Gibbs–Thomson cutoff radius and the Givargizov plot for wire growth

A wire that lengthens under a catalyst particle lowers the free energy by turning supersaturated vapour into crystal, and raises it by creating new sidewall. Per unit length, the first contribution is proportional to the square of the radius and the second to the radius itself. Below a cutoff radius the sidewall term is therefore the larger, and the wire cannot grow.

1. Conventions and premises

The crystal is a III–V compound AB, where A is the group III element and B the group V element. Driving forces are counted per AB pair and are positive when they favour growth. Ω is the crystal volume per pair, k is Boltzmann's constant and T is the absolute temperature. The wire has radius R and length L, and its axial growth rate is V = dL/dt.

The derivation rests on five premises, which define its range of validity.

P1. Geometry. The wire is a straight circular cylinder that lengthens at fixed R. Material enters it from the vapour through the catalyst particle at the tip. Deposition on the sidewall and supply by diffusion along the sidewall or substrate are excluded.

P2. Energetics. The interior of the wire has the volume per pair Ω and the chemical potential per pair μ_s of the bulk crystal at the reactor temperature and pressure. The sidewall adds a free energy γ > 0 per unit area, independent of R, L and the partial pressures. No excess of either element is assigned to the sidewall.

P3. Steady ends. The catalyst particle keeps its size, shape and composition as it rises. Its interface with the wire and the foot of the wire also stay unchanged.

P4. Vapour. The gas next to the particles is an ideal-gas reservoir at fixed temperature and total pressure, the same for all wires. Precursor decomposition maintains in it atoms A at partial pressure p_A and molecules Bₙ, of n atoms each, at partial pressure p_B. These are the local pressures of the growth species, as distinct from the inlet pressures of the precursors.

P5. Kinetics. Let Δμ be the free energy released when one pair passes from the vapour into the wire. For Δμ ≥ 0 the rate is taken to be

V = b (Δμ/kT)².   (1)

The coefficient b is a positive velocity that, at a given temperature, is independent of R and of the partial pressures.

Sections 2 to 4 use P1 to P4. The rate law P5 enters in Section 5.

2. Driving force for the bulk crystal

One pair forms by the reaction

A(gas) + (1/n) Bₙ(gas) → AB(solid).

An ideal gas at partial pressure p has the chemical potential μ° + kT ln(p/p°) per particle, where μ° is its value at the standard pressure p°. One pair takes one atom A and the fraction 1/n of a molecule Bₙ, so its chemical potential in the gas is

μ_g = μ°_A + kT ln(p_A/p°) + (1/n)[μ°_B + kT ln(p_B/p°)].

The driving force for the bulk crystal is defined as Δμ₀ = μ_g − μ_s. To collect the terms that do not depend on the partial pressures, define the equilibrium constant K by

kT ln K = μ_s − μ°_A − μ°_B/n.

Subtracting μ_s from μ_g and combining the logarithms gives

Δμ₀ = kT ln S, with S = (p_A/p°)(p_B/p°)^(1/n) / K.   (2)

S is the supersaturation ratio. At S = 1 the vapour is in equilibrium with the bulk crystal. From here on we take S > 1, so that Δμ₀ is positive.

3. The sidewall lowers the driving force

A wire of radius R and length L contains

N = πR²L/Ω

pairs and has the sidewall area 2πRL. Each pair taken from the reservoir into the interior of the wire changes the Gibbs energy by μ_s − μ_g = −Δμ₀. The Gibbs energy of wire and reservoir together is therefore, up to a constant,

G = −(πR²L/Ω) Δμ₀ + 2πRLγ + G_end.   (3)

G_end contains the catalyst particle, its free surface, its interface with the wire and the foot of the wire. It may depend on R, but by P3 it does not depend on L.

Now lengthen the wire by dL at fixed R. The number of pairs and the Gibbs energy change by

dN = (πR²/Ω) dL,

dG = [−(πR²/Ω) Δμ₀ + 2πRγ] dL.

The free energy released per added pair is Δμ = −dG/dN. The length element cancels in the quotient, and the sidewall term becomes 2πRγ divided by πR²/Ω:

Δμ = Δμ₀ − 2Ωγ/R.   (4)

This is the Gibbs–Thomson relation for axial growth. In terms of the diameter d = 2R, the subtracted term is 4Ωγ/d.

The factor 2 belongs to lengthening at fixed radius. Thickening at fixed length would add the area 2πL dR for 2πRL dR/Ω pairs, a sidewall cost of Ωγ/R per pair. P1 selects lengthening, and with it the cost 2Ωγ/R.

Equation (4) carries over to a faceted wire. For a prism, the same steps give a cost per pair of Ωγ times the perimeter divided by the cross-sectional area. A regular polygon of perimeter P splits into triangles whose common height is the distance R from the axis to the middle of a side. Its area is PR/2, and perimeter over area is again 2/R. For a hexagonal wire with the same γ on all six facets, (4) thus holds with R equal to half the width across flats.

The chemical potential in the catalyst drops out of (4). Let μ_c be the chemical potential of one A plus one B in the particle, including the effect of the particle's own curvature. The step from vapour to particle releases μ_g − μ_c. The step from particle to wire releases μ_c − μ_s − 2Ωγ/R. In the sum μ_c cancels and (4) remains. The γ in (4) is therefore the energy of the crystal sidewall, not that of the particle surface.

4. The cutoff radius

At fixed temperature and pressure, the second law forbids a spontaneous increase of G. From Section 3,

dG/dt = −Δμ dN/dt = −(πR²/Ω) Δμ V.

A positive V with a negative Δμ would make dG/dt positive, so sustained growth is impossible where Δμ < 0. By (4), Δμ rises steadily with R, from negative values at small R towards Δμ₀ at large R. It has a single zero, at

R_min = 2Ωγ/Δμ₀.   (5)

A wire of this radius is in equilibrium with the vapour with respect to a change of length. For a thinner wire, lengthening raises G. Eliminating γ between (4) and (5) gives

Δμ = Δμ₀ (1 − R_min/R).   (6)

It is convenient to separate the material from the vapour by defining the capillary length

ℓ = 2Ωγ/kT.

With (2), equations (4) and (5) become

Δμ/kT = ln S − ℓ/R and R_min = ℓ/ln S.   (7)

Read in the other direction, (7) is a process requirement: a wire of radius R has a positive driving force when S exceeds exp(ℓ/R). Because P5 has not been used, the cutoff does not depend on the form of the rate law.

5. The Givargizov plot

Inserting (4) into (1) gives the rate for R ≥ R_min:

V = b [(Δμ₀ − 2Ωγ/R)/kT]² = b (ln S − ℓ/R)².   (8)

The rate falls to zero as R approaches R_min from above. For R < R_min the square in (8) is positive again, but this branch lies outside P5, and Section 4 rules out growth there.

For R ≥ R_min the bracket is not negative, so the square root is

√V = √b ln S − √b ℓ/R.   (9)

The graph of y = √V against x = 1/R is called the Givargizov plot. By (9) it is the straight line

y = y₀ − qx, with y₀ = √b ln S and q = √b ℓ.   (10)

The line meets the vertical axis at y₀. Its square is the rate in the limit of a thick wire,

V∞ = y₀² = b (ln S)².

The line meets the horizontal axis at x = y₀/q = (ln S)/ℓ, which by (7) is 1/R_min. The cutoff can therefore be read from the plot without knowing b, γ or S:

R_min = q/y₀.   (11)

If all wires grow at their steady rates for the same time t, starting from zero length, then √L = √t √V. A plot of √L against 1/R is then also straight and has the same horizontal intercept.

Dividing (8) by V∞ leaves a function of R/R_min alone:

V/V∞ = (1 − R_min/R)².   (12)

Half the thick-wire rate is reached when 1 − R_min/R = 1/√2, that is, at R = (2 + √2) R_min. Taking the logarithm of (12) and differentiating gives the sensitivity of the rate to the radius:

d ln V/d ln R = 2R_min/(R − R_min).   (13)

To first order, a relative spread in radius appears in the rate multiplied by this factor. The factor exceeds 1 for R_min < R < 3R_min, so in this range a spread in radius is amplified.

6. Extracting b, Δμ₀ and γ

One line supplies two numbers, y₀ and q. With Ω and T known there are three unknowns, b, Δμ₀ and γ. For any positive λ, replacing them by b/λ², λΔμ₀ and λγ leaves (8) unchanged, so a single line cannot determine them separately.

A second run removes this freedom. Keep T and p_B fixed and multiply p_A by a known factor f > 1, marking the second run with a prime. By (2), ln S′ = ln S + ln f. By P2 and P5, ℓ and b do not change. The second line is therefore parallel to the first and lies higher by

y₀′ − y₀ = √b ln f.

Solving this for √b and substituting into the two definitions in (10) gives

b = [(y₀′ − y₀)/ln f]²,

Δμ₀ = kT y₀ ln f/(y₀′ − y₀),

γ = kT q ln f/[2Ω (y₀′ − y₀)].   (14)

By (7), the horizontal intercept moves by

1/R_min′ − 1/R_min = (ln f)/ℓ.   (15)

Wires with radii between R_min′ and R_min thus grow in the second run but not in the first.

7. Numerical illustration

Consider a model of gold-catalysed GaAs wires grown from trimethylgallium and arsine at 450 °C, or T = 723.15 K. The growth species are taken to be Ga atoms and As₄ molecules, so n = 4. The following round parameters are assumed, and the results are those of the model:

volume per pair, Ω = 0.045 nm³;
sidewall energy, γ = 1.0 J/m²;
kinetic coefficient, b = 0.5 nm/s;
supersaturation ratio in run 1, S = 5.

In run 2 the trimethylgallium supply is raised so that p_A is multiplied by f = 2 at unchanged p_B.

The thermal energy is kT = 62.3 meV, and the capillary length is ℓ = 9.01 nm. In run 1, equation (2) gives Δμ₀ = 100 meV. The cutoff (5) is R_min = 5.60 nm, and the thick-wire rate is V∞ = 1.30 nm/s. In run 2 these become 143 meV, 3.91 nm and 2.65 nm/s.

Equations (4) and (8) give the following values for five radii. Rates are in nm/s and their square roots in (nm/s)^(1/2).

R (nm) | 1/R (1/nm) | Δμ, run 1 (meV) | V, run 1 | √V, run 1 | V, run 2 | √V, run 2
5 | 0.200 | -12.1 | no growth | none | 0.125 | 0.353
8 | 0.125 | 30.1 | 0.116 | 0.341 | 0.691 | 0.831
10 | 0.100 | 44.1 | 0.251 | 0.501 | 0.982 | 0.991
20 | 0.050 | 72.2 | 0.671 | 0.819 | 1.71 | 1.309
40 | 0.025 | 86.3 | 0.958 | 0.979 | 2.16 | 1.469

The wire of radius 5 nm needs S above exp(ℓ/R) = 6.07. It lies between the two cutoffs, so it grows in run 2 but not in run 1. In run 1, half the thick-wire rate is reached at R = 19.1 nm. The sensitivity (13) in that run is 2.55 at R = 10 nm and 0.326 at R = 40 nm.

To read the plot, draw a line for each run through the unrounded points at R = 10 nm and R = 40 nm. The remaining points of growing wires fall on these lines. Both lines have q = 6.374 nm·(nm/s)^(1/2), and their vertical intercepts are y₀ = 1.138 and y₀′ = 1.628 (nm/s)^(1/2). Equation (14) then returns the assumed inputs: b = 0.500 nm/s, Δμ₀ = 100 meV and γ = 1 J/m². Equation (11) places the cutoff at 5.60 nm in run 1 and at 3.91 nm in run 2, in agreement with (5).

The inverse radius 1/R runs along the horizontal axis of the Givargizov plot, which shows √V from (9) for S = 5 in run 1 and S′ = 10 in run 2 at the same T, b and γ, with the tabulated values as points. Raising p_A lifts the line without changing its slope and moves the horizontal intercept from 1/R_min = 0.179 nm⁻¹ to 1/R_min′ = 0.255 nm⁻¹. Beyond its intercept each line is drawn at zero, since thinner wires cannot grow in that run.

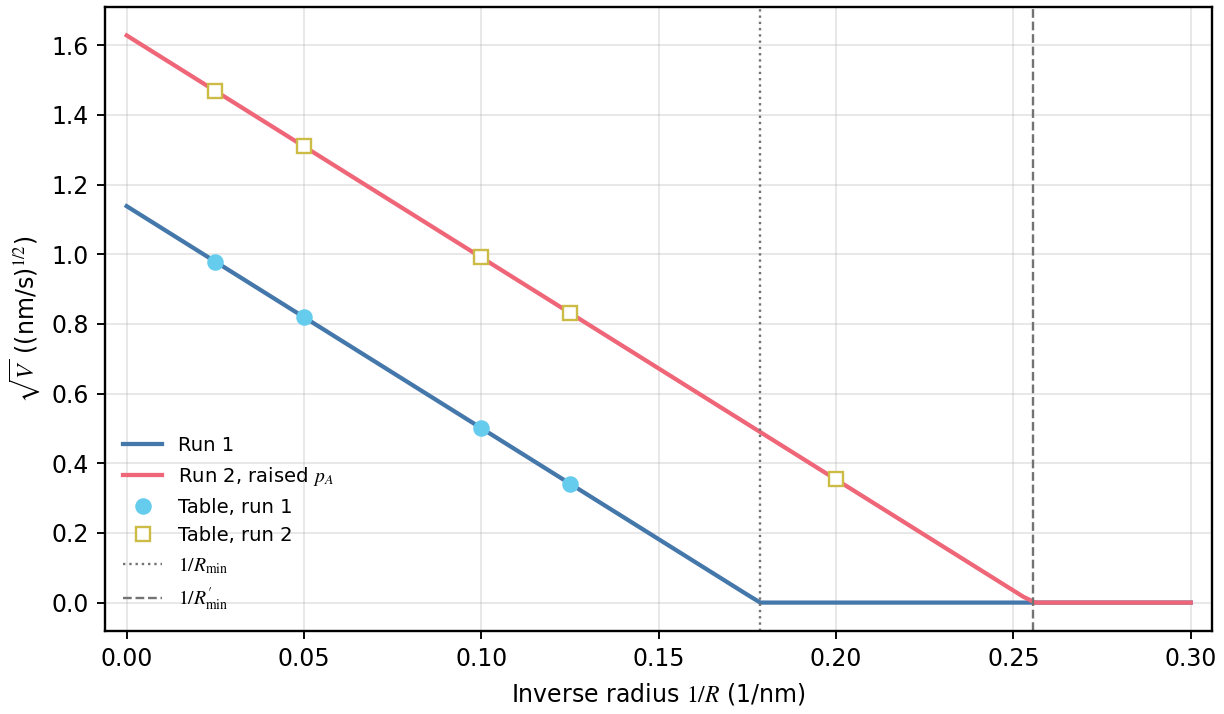

